# Dilution of the kinetic isotope effect in precursor-mediated dissociation

A hydride molecule that strikes a surface is trapped with probability $\alpha$, where $0<\alpha\le 1$. A trapped molecule has two fates: it dissociates, or it desorbs intact. This page derives how the competition changes the isotope ratio of sticking, and applies the result to $\mathrm{Si_2H_6}$ and $\mathrm{Si_2D_6}$ on Si(100).

**Conventions**

- $k_H$ and $k_D$ are the dissociation rate constants of the trapped hydride and deuteride; $k_d$ is the desorption rate constant.
- $S_H$ and $S_D$ are sticking probabilities: dissociated molecules per incident molecule.
- $\kappa=k_H/k_D$ is the isotope effect of the dissociation step, and $\mathcal R=S_H/S_D$ is the isotope ratio of sticking.
- $s=S_H/\alpha$ is the fraction of trapped **hydride** molecules that dissociate.

**Premises**

- All sticking passes through the trapped state.
- Dissociation is irreversible, and the rate constants do not change in time.
- $\alpha$ and $k_d$ are the same for both isotopes, as are the surface temperature and the density of free sites.

## Problem 1: Sticking from a trapped state

Find the sticking probability of a species whose trapped molecules dissociate with rate constant $k$ and desorb with rate constant $k_d$.

**Solution.** Let $p(t)$ be the probability that a molecule trapped at $t=0$ is still trapped at time $t$. Both channels remove it:

$$\frac{dp}{dt}=-(k+k_d)\,p,\qquad p(t)=e^{-(k+k_d)t}.$$

The probability of dissociating between $t$ and $t+dt$ is $k\,p(t)\,dt$. Integration over all times gives

$$\int_0^\infty k\,e^{-(k+k_d)t}\,dt=\frac{k}{k+k_d}.$$

Multiplication by the trapping probability gives

$$S=\alpha\,\frac{k}{k+k_d}.$$

For the hydride, therefore,

$$s=\frac{k_H}{k_H+k_d},\qquad 1-s=\frac{k_d}{k_H+k_d}.$$

The quantity $1-s$ is the fraction of trapped hydride molecules that desorb.

## Problem 2: The isotope ratio of sticking

Express $\mathcal R$ through $\kappa$ and $s$. Then find the corresponding formula when the deuteride fraction $s_D=S_D/\alpha$ is known instead.

**Solution.** The trapping probability cancels in the ratio:

$$\mathcal R=\frac{k_H}{k_H+k_d}\,\frac{k_D+k_d}{k_D}
=\frac{k_H}{k_H+k_d}+\frac{k_H}{k_D}\,\frac{k_d}{k_H+k_d}.$$

With the two fractions from Problem 1 this becomes

$$\boxed{\mathcal R=s+\kappa(1-s)}$$

The ratio is a weighted mean of 1 and $\kappa$. Subtracting 1 shows the dilution directly:

$$\mathcal R-1=(\kappa-1)(1-s).$$

The excess $\kappa-1$ of the dissociation step is multiplied by the fraction of trapped hydride that desorbs. The two limits at fixed $\kappa$ are:

- **Fast desorption**, $k_d\gg k_H$: $s\to0$ and $\mathcal R\to\kappa$. Sticking shows the full isotope effect.
- **Slow desorption**, $k_d\ll k_H$ and $k_d\ll k_D$: $s\to1$ and $\mathcal R\to1$. Nearly every trapped molecule of either isotope dissociates, so trapping sets both sticking probabilities.

Exchanging the labels H and D turns $\kappa$ into $1/\kappa$ and $s$ into $s_D$:

$$\frac1{\mathcal R}=s_D+\frac{1-s_D}{\kappa}.$$

The two fractions must not be interchanged. If $\kappa>1$, then $s_D<s$, and putting $s_D$ into the boxed formula gives too large a ratio.

## Problem 3: A model for the dissociation step

Let dissociation break one Si–H bond, with the stretch of that bond as the reaction coordinate. Find $\kappa$ from transition-state theory with a harmonic stretch, without tunnelling or recrossing. Take all other partition-function factors to be the same for both isotopes.

**Solution.** Let $\tilde\nu$ be the wavenumber of the stretch in the trapped molecule, $T$ the surface temperature, and $x=hc\tilde\nu/(k_BT)$. With energies measured from the potential minimum, the partition function of the stretch is

$$q=\sum_{n=0}^{\infty}e^{-x(n+1/2)}=\frac{1}{2\sinh(x/2)}.$$

At the transition state this mode has become the reaction coordinate and contributes no vibrational factor. The rate constant is therefore

$$k=C\,\frac{e^{-V/k_BT}}{q}=2C\sinh(x/2)\,e^{-V/k_BT}.$$

Here $V$ is the barrier on the potential-energy surface, which in the Born–Oppenheimer approximation is the same for both isotopes. The factor $C$ contains $k_BT/h$, the number of equivalent bonds and the other partition functions. Both $C$ and the exponential cancel:

$$\kappa=\frac{\sinh(x_H/2)}{\sinh(x_D/2)}.$$

Treat the bond as a diatomic oscillator with an isotope-independent force constant. Then

$$\tilde\nu_D=\tilde\nu_H\sqrt{\frac{\mu_H}{\mu_D}},\qquad
\mu_X=\frac{m_{\rm Si}m_X}{m_{\rm Si}+m_X},\quad X=\mathrm{H,D}.$$

Since $\mu_D>\mu_H$, we have $x_H>x_D$ and hence $\kappa>1$. For small $x$, $\kappa\to\tilde\nu_H/\tilde\nu_D$. For large $x_H$ and $x_D$, $\kappa$ approaches $e^{(x_H-x_D)/2}$, the exponential of the zero-point energy difference over $k_BT$.

## Problem 4: Recovering the isotope effect from sticking data

Given $\mathcal R$ and $s<1$, find $\kappa$ and its sensitivity to errors in each of the two inputs.

**Solution.** Solving the boxed formula for $\kappa$ gives

$$\kappa=\frac{\mathcal R-s}{1-s}.$$

The partial derivatives are

$$\frac{\partial\kappa}{\partial\mathcal R}=\frac{1}{1-s},\qquad
\frac{\partial\kappa}{\partial s}=\frac{\mathcal R-1}{(1-s)^2}.$$

A small error in $\mathcal R$ is thus amplified by $1/(1-s)$. For $\mathcal R>1$ the second derivative in this pair is positive, so too small a value of $s$ gives too small a value of $\kappa$. Because $s=S_H/\alpha$, overestimating $\alpha$ has this effect.

## Problem 5: Disilane on Si(100) at 700 K

Apply the model to $\mathrm{Si_2H_6}$ and $\mathrm{Si_2D_6}$ at a surface temperature of 700 K. Use an assumed Si–H stretch of 2100 cm⁻¹, an assumed trapping probability $\alpha=$ 0.5 and an assumed hydride sticking probability $S_H=$ 0.3. The atomic masses are 28.085 amu for Si, 1.008 amu for H and 2.014 amu for D.

1. Find $\kappa$, $\mathcal R$ and $S_D$.
2. Find the ratio of the dissociation rates per unit area when both gases have the same pressure and gas temperature.
3. Find what happens to the inferred $\kappa$ if trapping is ignored, or if the rate ratio is mistaken for $\mathcal R$.

**Solution, part 1.** The reduced masses give $\tilde\nu_D=$ 1511 cm⁻¹. The scaled quanta are $x_H=$ 4.32 and $x_D=$ 3.11, so Problem 3 gives $\kappa=$ 1.89.

The dissociating fraction is $s=S_H/\alpha=$ 0.600. The rest of the calculation follows from Problem 2:

| Quantity | Formula | Model value |
|---|---|---|
| Desorbing fraction of trapped hydride | $1-s$ | 0.400 |
| Isotope ratio of sticking | $s+\kappa(1-s)$ | 1.36 |
| Deuteride sticking probability | $S_H/\mathcal R$ | 0.221 |

The dissociation step has an excess $\kappa-1=$ 0.892, while sticking shows $\mathcal R-1=$ 0.357. These numbers belong to the model with its assumed inputs.

The dilution formula of Problem 2, $\mathcal R=s+\kappa(1-s)$ with $s=1/(1+k_d/k_H)$, is plotted against $k_d/k_H$ at fixed $\kappa=$ 1.89. The ratio climbs from near 1 when desorption is slow to near $\kappa$ when it is fast. The disilane model, at $k_d/k_H=$ 0.667, lies in the crossover between these limits.

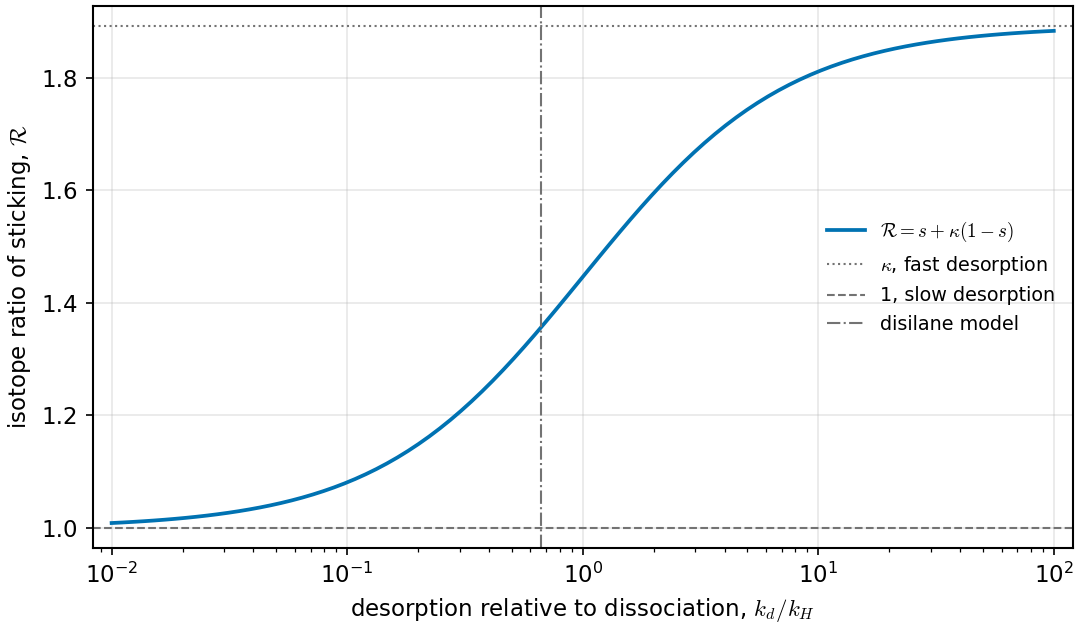

**Solution, part 2.** For an ideal gas in equilibrium, the Hertz–Knudsen law gives the incident flux $p/\sqrt{2\pi m k_BT_g}$, where $p$ is the pressure, $m$ the molecular mass and $T_g$ the gas temperature. The dissociation rate per unit area is this flux times $S$, so

$$\frac{J_H}{J_D}=\mathcal R\sqrt{\frac{m(\mathrm{Si_2D_6})}{m(\mathrm{Si_2H_6})}}.$$

The square root is 1.047, and the rate ratio is 1.42. It exceeds $\mathcal R$ because the lighter gas strikes the surface more often at equal pressure.

**Solution, part 3.** Both mistakes enter through the inversion of Problem 4:

| Treatment of the data | Inferred $\kappa$ |
|---|---|
| Correct $\mathcal R$ and $s=S_H/\alpha$ | 1.89 |
| $\alpha$ set to 1, so that $s$ is replaced by $S_H$ | 1.51 |
| $J_H/J_D$ used in place of $\mathcal R$ | 2.05 |

Ignoring incomplete trapping makes the isotope effect too small; omitting the flux correction makes it too large. Even with the correct procedure, an error of 0.05 in $\mathcal R$ becomes an error of 0.125 in $\kappa$ at this value of $s$.

To obtain $\kappa$ from sticking data, therefore, first convert rates to probabilities per incident molecule, then divide $S_H$ by $\alpha$, and then undo the dilution.